# Roughness limits for a fixed mobility

Consider electrons in one subband beside a rough hard wall. The wall's displacement has rms height $\Delta$ and correlation length $\Lambda$, with correlations that decay as $e^{-r^2/\Lambda^2}$ (Gaussian) or $e^{-\sqrt2 r/\Lambda}$ (exponential). Each curve marks where roughness alone gives a mobility of $2\times10^5\ \mathrm{cm^2/(V\,s)}$, calculated in Born approximation with thin-layer random-phase screening at zero temperature.

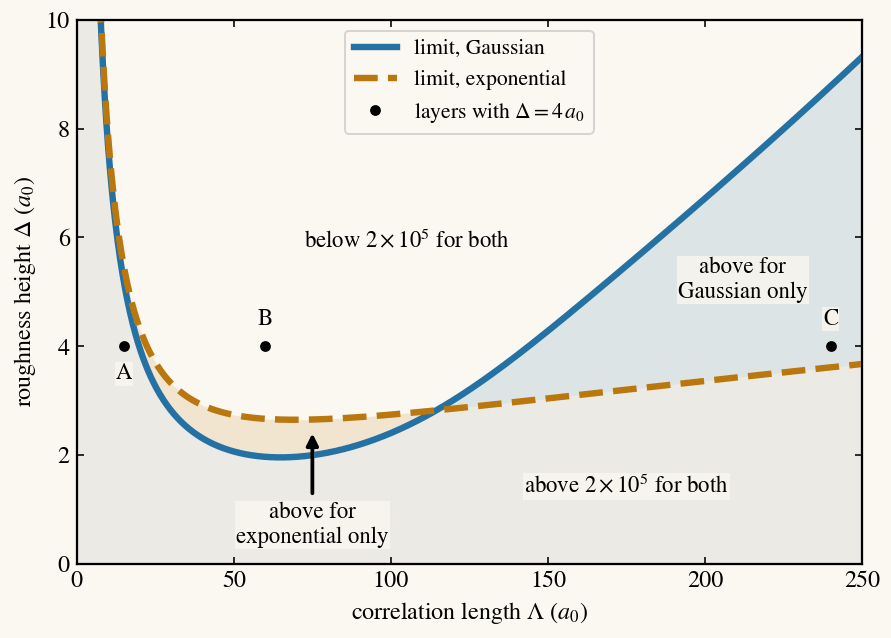

**Height.** A small wall displacement shifts the subband energy in proportion. The scattering rate is quadratic in that shift, so mobility varies as $\Delta^{-2}$.

**Left branch.** When $\Lambda$ is much shorter than the Fermi wavelength, electrons see only the integrated correlation, proportional to $\Delta^2\Lambda^2$. Constant mobility then means constant $\Delta\Lambda$, and both curves climb steeply towards small $\Lambda$.

**Minimum.** Long correlations supply mainly momentum transfers $q\lesssim1/\Lambda$, which barely turn an electron. Scattering is strongest in between: multiply the position of either minimum by the Fermi wavenumber, $k=0.0177\,a_0^{-1}$, and the product is slightly above 1.

**Right branch.** The Gaussian spectrum loses its large-$q$ part exponentially, and screening weakens the small-$q$ part that remains. The exponential correlation has a cusp at $r=0$, whose $q^{-3}$ tail keeps large-angle scattering alive. Hence the blue curve soars while the orange one creeps upward.

**Mobility at any point.** Let $\Delta_{\rm lim}$ be the height of a curve at the layer's $\Lambda$. Then

$$\mu=2\times10^5\left(\frac{\Delta_{\rm lim}}{\Delta}\right)^2\ \mathrm{cm^2/(V\,s)}.$$

Directly below B, the blue curve lies at about half B's height, so the Gaussian mobility is a quarter of the threshold, about $5\times10^4$. Screening by a layer of realistic thickness would lower this by a factor of about 2.7.

Now read both curves at C's $\Lambda$. The square of their height ratio is about 6: with identical $\Delta$ and $\Lambda$, the shape of the correlation function alone changes the mobility sixfold.